# Which part of a shaken cantilever does each mode carry?

A bare silicon cantilever of length $L$ is clamped to a chip, and a piezoelectric stack moves the chip transversely by $X(t)$. Each bending mode answers as if it were a small mass on a spring fixed to the chip. This guide derives those masses and then uses them to answer one question.

**How do the participating masses, the tip amplitude and the clamp force respond when (A) the beam is shortened, (B) a mass is added at its tip, (C) its free end is clamped too, or (D) the stack rocks as well as lifts?**

At each stop, write down a sign and a rough size before reading on.

## The model

Let $x$ run from the clamp to the tip. The beam has density $\rho$, cross-section $A$ and bending stiffness $EI$, all uniform, and mass $m=\rho AL$. It obeys Euler–Bernoulli theory with small deflections and no axial force. The deflection relative to the chip is $u(x,t)$, so the absolute displacement is $X+u$. Without damping,

$$EI\,u''''+\rho A\,\ddot u=-\rho A\,\ddot X .$$

The mode shapes satisfy $\phi_n''''=k_n^4\phi_n$ with $\lambda_n=k_nL$ and $\omega_n^2=EIk_n^4/(\rho A)$. They are orthogonal with weight $\rho A$. Inserting $u=\sum_n q_n\phi_n$ and projecting on $\phi_n$, then adding a modal quality factor $Q$, gives

$$\ddot q_n+\frac{\omega_n}{Q}\dot q_n+\omega_n^2q_n=-\Gamma_n\ddot X,\qquad \Gamma_n=\frac{\int\rho A\,\phi_n\,dx}{\int\rho A\,\phi_n^2\,dx}.$$

$\Gamma_n$ is the participation factor. It depends on how $\phi_n$ is scaled. The participating mass does not:

$$m_n=\frac{\left(\int\rho A\,\phi_n\,dx\right)^2}{\int\rho A\,\phi_n^2\,dx}.$$

## Why the masses add up

**Stop.** The function 1, a rigid translation, violates the clamp condition. Can it still be expanded in clamped modes?

Yes, in the mean-square sense. The modes form a complete orthogonal set in the space with inner product $\langle f,g\rangle=\int\rho A\,fg\,dx$, and 1 has finite norm there. Its coefficients are $\Gamma_n$, so Parseval's theorem gives

$$\sum_n m_n=\langle 1,1\rangle=m .$$

The share $p_n=m_n/m$ is therefore the squared cosine of the angle between the mode shape and a rigid translation. A mode that resembles a translation takes a large share.

The clamp force shows the mechanical meaning. Let the damping be internal to the beam, so that the clamp supplies the only external force. With $q_n=\Gamma_nz_n$, the rate of change of momentum is

$$F=m\ddot X+\sum_n m_n\ddot z_n=\sum_n m_n(\ddot X+\ddot z_n).$$

The last step uses the sum rule. Each mode is a mass $m_n$ with displacement $z_n$ relative to the chip.

At resonance, with $X=X_0e^{i\omega_nt}$, the modal equation gives $z_n=-iQX$. The resonant part of the force thus has amplitude $Qm_n\omega_n^2X_0$, and the mode's tip amplitude is $Q|\Gamma_n\phi_n(L)|X_0$.

## Shares of the bare cantilever

The clamped shape is

$$\phi_n=\cosh k_nx-\cos k_nx-s_n(\sinh k_nx-\sin k_nx).$$

Zero shear and zero moment at the tip require

$$s_n=\frac{\sinh\lambda_n-\sin\lambda_n}{\cosh\lambda_n+\cos\lambda_n},\qquad 1+\cos\lambda_n\cosh\lambda_n=0 .$$

The integral of $\phi_n$ follows from its own equation. Since $\phi_n'''(L)=0$ and $\phi_n'''(0)=-2s_nk_n^3$,

$$\int_0^L\phi_n\,dx=\frac{\phi_n'''(L)-\phi_n'''(0)}{k_n^4}=\frac{2s_nL}{\lambda_n}.$$

For the norm, differentiation and $\phi''''=k^4\phi$ confirm that

$$4\phi^2=\frac{d}{dx}\left[x\phi^2+\frac{x\phi''^2-2x\phi'\phi'''+3\phi\phi'''-\phi'\phi''}{k^4}\right].$$

For a free tip this leaves $\int\phi_n^2dx=L\phi_n(L)^2/4$. Inserting $s_n$ into the shape gives

$$\phi_n(L)=\frac{2\sinh\lambda_n\sin\lambda_n}{\cosh\lambda_n+\cos\lambda_n}.$$

With $\cos\lambda_n\cosh\lambda_n=-1$, the squares satisfy $\sinh^2\lambda_n\sin^2\lambda_n=(\cosh\lambda_n+\cos\lambda_n)^2$. Hence $|\phi_n(L)|=2$, the norm integral is $L$, and

$$p_n=\frac{4s_n^2}{\lambda_n^2},\qquad |\Gamma_n\phi_n(L)|=\frac{4s_n}{\lambda_n}.$$

| Mode | $\lambda_n$ | $s_n$ | Share of moving mass, percent |
|---|---:|---:|---:|
| 1 | 1.8751 | 0.7341 | 61.3 |
| 2 | 4.6941 | 1.018 | 18.8 |
| 3 | 7.8548 | 0.9992 | 6.47 |

The sum rule assigns the remaining 13.4 percent to the higher modes.

## A hand estimate for changed beams

Let $v(x)$ be the static sag under a uniform acceleration. Its modal coefficients are proportional to $\Gamma_n/\omega_n^2$. Put $v$ in place of $\phi_1$ in the share formula and set $r_n=\omega_1^2/\omega_n^2\le1$. The estimate becomes

$$p_v=\frac{\left(\sum_n p_nr_n\right)^2}{\sum_n p_nr_n^2}\ \ge\ p_1 .$$

The inequality holds because the numerator is at least $p_1^2+2p_1\sum_{n>1}p_nr_n$, while $r_n^2\le r_n$. A polynomial thus gives an upper bound on the first share.

With $\xi=x/L$, the bare cantilever sags as $v\propto6\xi^2-4\xi^3+\xi^4$. The bound is 62.3 percent, against the computed 61.3 percent.

## A baseline with dimensions

The beam is 200 µm long, 20 µm wide and 2 µm thick, with its axis along [100]. Its density is an assumed 2300 kg/m³, and its quality factor is an assumed 500, held fixed in every change below. The stack amplitude is 0.1 nm.

Compiled elastic constants (Oses 2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. Uniaxial stress along a cube axis gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

which is 130 GPa. For thickness $t$, $I/A=t^2/12$, so

$$f_1=\frac{\lambda_1^2t}{2\pi L^2}\sqrt{\frac{E}{12\rho}} .$$

The model beam has these baseline values:

- Moving mass: 1.84 × 10⁻¹¹ kg, of which mode 1 carries 1.13 × 10⁻¹¹ kg.
- First resonance: 6.07 × 10⁴ Hz.
- Tip amplitude of mode 1 at resonance, relative to the chip: 78.3 nm.
- Resonant clamp force: 8.21 × 10⁻⁸ N.

## Change A: halve the length

**Stop.** The stack amplitude stays the same, and the drive is retuned to the new first resonance. Do the share, the tip amplitude and the clamp force rise, fall or stay?

**Reasoning.** The share is an angle between two shapes. Stretching the coordinate $x$ changes neither shape as a function of $\xi$, so the share stays. The tip amplitude is $Q(4s_1/\lambda_1)X_0$, which contains no length, so it stays too.

The force is different. The participating mass halves, but $\omega_1\propto L^{-2}$ makes $\omega_1^2$ rise by 16. Their product scales as $L^{-3}$.

**Calculation.** The resonance moves to 2.43 × 10⁵ Hz. The resonant clamp force becomes 6.57 × 10⁻⁷ N, a factor of 8 above the baseline.

**Stop again.** What if the stack holds its acceleration amplitude instead?

Then $\omega_1^2X_0$ is fixed. The force follows the participating mass and halves. The tip amplitude scales as $\omega_1^{-2}\propto L^4$ and falls to 1/16. The sign of the force response therefore depends on which stack quantity is held fixed.

## Change B: add a mass at the tip

Attach a point mass $\mu m$ with $\mu=$ 0.5, without rotary inertia. The total moving mass is now $(1+\mu)m$.

**Stop.** Does mode 1 take a larger or smaller share of that total? Does its tip amplitude at resonance move the same way?

**Reasoning.** The inner product gains a term $\mu m f(L)g(L)$. Mass weight gathers at one point, and two functions whose weight sits at one point are parallel. The angle between mode 1 and a translation should shrink, so the share should rise.

The tip amplitude points the other way. A point mass on a massless spring has $\Gamma\phi(L)=1$, whereas the bare beam has 1.57. A move toward the point-mass case lowers the tip amplitude at fixed $X_0$.

For the size, use the sag

$$v\propto6\xi^2-4\xi^3+\xi^4+4\mu(3\xi^2-\xi^3).$$

Including the tip terms in both inner products, it bounds the first share by 70.2 percent.

**Calculation.** The tip conditions are $\phi''(L)=0$ and $\phi'''(L)=-\mu Lk^4\phi(L)$. The first gives

$$s=\frac{\cosh\lambda+\cos\lambda}{\sinh\lambda+\sin\lambda},$$

and the second then fixes $\lambda=$ 1.4200. The overlap with a translation keeps its old form, because the tip term cancels the tip shear:

$$\frac1L\int_0^L\phi\,dx+\mu\phi(L)=-\frac{\phi'''(0)}{Lk^4}=\frac{2s}{\lambda}.$$

The norm identity now gives

$$N=\frac1L\int_0^L\phi^2dx+\mu\phi(L)^2=\frac{(1+\mu)\phi(L)^2}{4}+\frac{\mu L\,\phi(L)\phi'(L)}{2}.$$

The first share is therefore

$$p_1=\frac{4s^2}{\lambda^2N(1+\mu)},$$

or 69.8 percent. It has risen by 8.48 percentage points. The tip factor $\Gamma_1\phi_1(L)=2s\phi(L)/(\lambda N)$ has fallen to 1.19, and the tip amplitude at resonance to 59.5 nm.

A larger participating mass thus comes with a smaller tip amplitude. The mass gives the mode's clamp force per unit absolute acceleration $\ddot X+\ddot z_1$ of the equivalent oscillator, while the tip factor is the ratio of the mode's tip displacement to the oscillator's displacement $z_1$, both relative to the chip.

The share of mode 1 climbs and its tip factor drops as the tip mass grows, so the two curves close in on the point-mass value 1 from opposite sides. Both are plotted against $\mu$ for the uniform beam with a tip mass without rotary inertia, and the vertical line marks $\mu=$ 0.5.

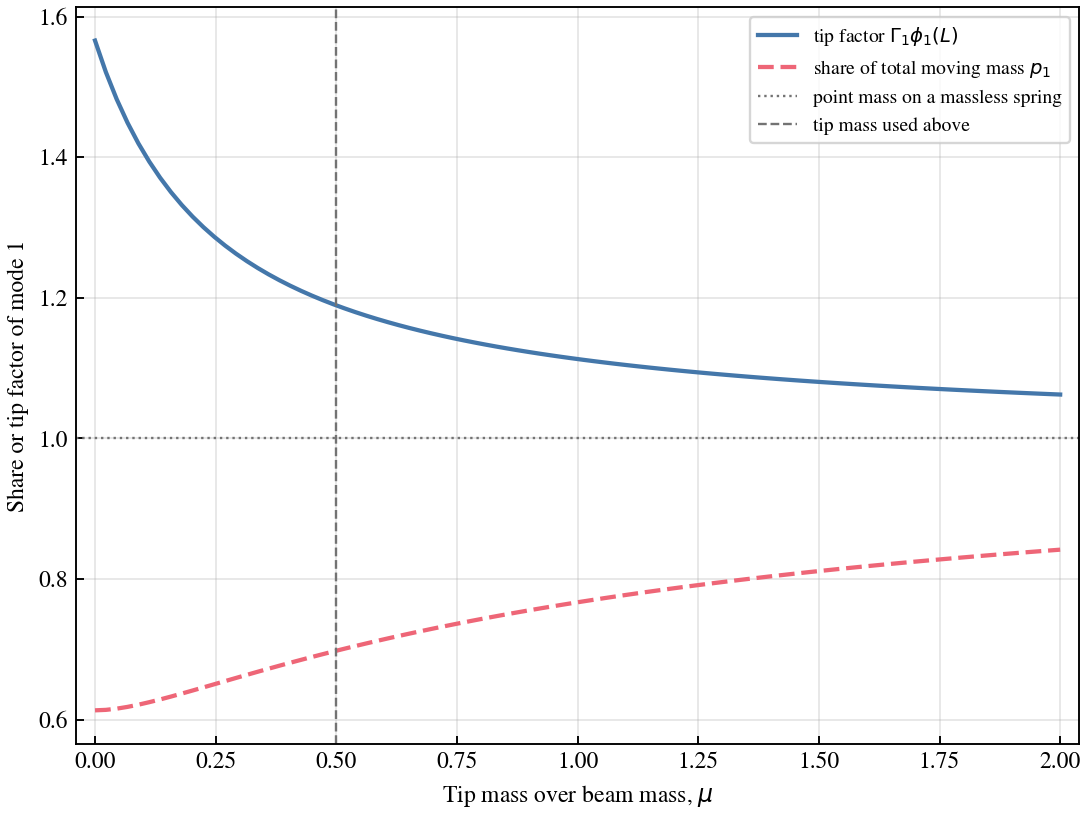

## Change C: clamp the free end to the same chip

Remove the tip mass and clamp the far end, so that both ends follow $X(t)$ together.

**Stop.** The new clamp suppresses motion at the old tip. Does the first share fall? What happens to the second?

**Reasoning.** Start with symmetry. The second mode is odd about the midpoint, so its integral vanishes and its share drops to zero. The sum rule then divides the whole mass among the even modes.

For the first share, the sag is $v\propto\xi^2(1-\xi)^2$, with the bound 70 percent. This exceeds the bare-beam bound of 62.3 percent, so a rise is the better guess.

**Calculation.** The zero displacement and slope at the far end require

$$\cos\lambda\cosh\lambda=1,\qquad s=\frac{\cosh\lambda-\cos\lambda}{\sinh\lambda-\sin\lambda}.$$

For an even mode, the shear terms at both ends contribute equally, and $\int\phi\,dx=4sL/\lambda$. At the far end the norm identity leaves $L\phi''(L)^2/k^4$. Symmetry gives $\phi''(L)=\phi''(0)=2k^2$, hence $\int\phi^2dx=L$. Therefore

$$p_1=\frac{16s^2}{\lambda^2}.$$

With $\lambda_1=$ 4.7300, the first share is 69.0 percent, up by 7.73 percentage points. The second share goes from 18.8 percent to zero: uniform motion of the chip no longer drives that mode.

## Change D: let the stack rock

Return to the bare cantilever. The stack now also tilts the chip about the clamp line, so the rigid motion is $X(t)(1+a\xi)$ with $a=$ 0.1. The deflection $u$ is measured from the tilted line.

**Stop.** Mode 1 has one sign along the beam. Mode 2 starts positive at the clamp but ends negative at the tip. Does the added tip motion strengthen or weaken the drive of mode 2?

**Reasoning.** The tip alone suggests weakening, but the drive depends on the whole integral of $\xi\phi_n$. Integrating by parts,

$$\int_0^Lx\phi_n\,dx=\frac{\left[x\phi_n'''-\phi_n''\right]_0^L}{k_n^4}=\frac{\phi_n''(0)}{k_n^4}=\frac{2L^2}{\lambda_n^2}.$$

This is positive for every $n$, as is the integral of $\phi_n$. Positive $a$ strengthens both drives. The extra term falls faster with $\lambda_n$, so mode 1 gains the larger fraction.

**Calculation.** The new participation factor is

$$\Gamma_n(a)=\frac{2s_n}{\lambda_n}+\frac{2a}{\lambda_n^2},\qquad \frac{\Gamma_n(a)}{\Gamma_n(0)}-1=\frac{a}{s_n\lambda_n}.$$

Mode 1 gains 7.26 percent and mode 2 gains 2.09 percent. Their resonant amplitudes change by the same fractions.

The sum rule adapts as well. Parseval's theorem applied to $1+a\xi$ gives

$$\sum_n\Gamma_n(a)^2=\int_0^1(1+a\xi)^2d\xi=1+a+\frac{a^2}{3}.$$

**Last stop.** Can rocking switch mode 1 off?

Set $\Gamma_1(a)=0$, which requires $a=-s_1\lambda_1$. The rigid motion then vanishes at $x=L/(s_1\lambda_1)$, or 145 µm from the clamp. Rocking the chip about that line leaves mode 1 undriven.

## Check your predictions

| Change | Response of mode 1 | Deciding quantity |
|---|---|---|
| A: half length, fixed stack amplitude | share and tip amplitude unchanged, resonant force times 8 | $m_1\omega_1^2\propto L^{-3}$ |
| B: tip mass | share up, tip amplitude down | mass weight gathers at the tip |
| C: far end clamped | share up | angle between mode and translation |
| D: rocking with $a>0$ | drive up by the fraction $a/(s_1\lambda_1)$ | overlap with $1+a\xi$ |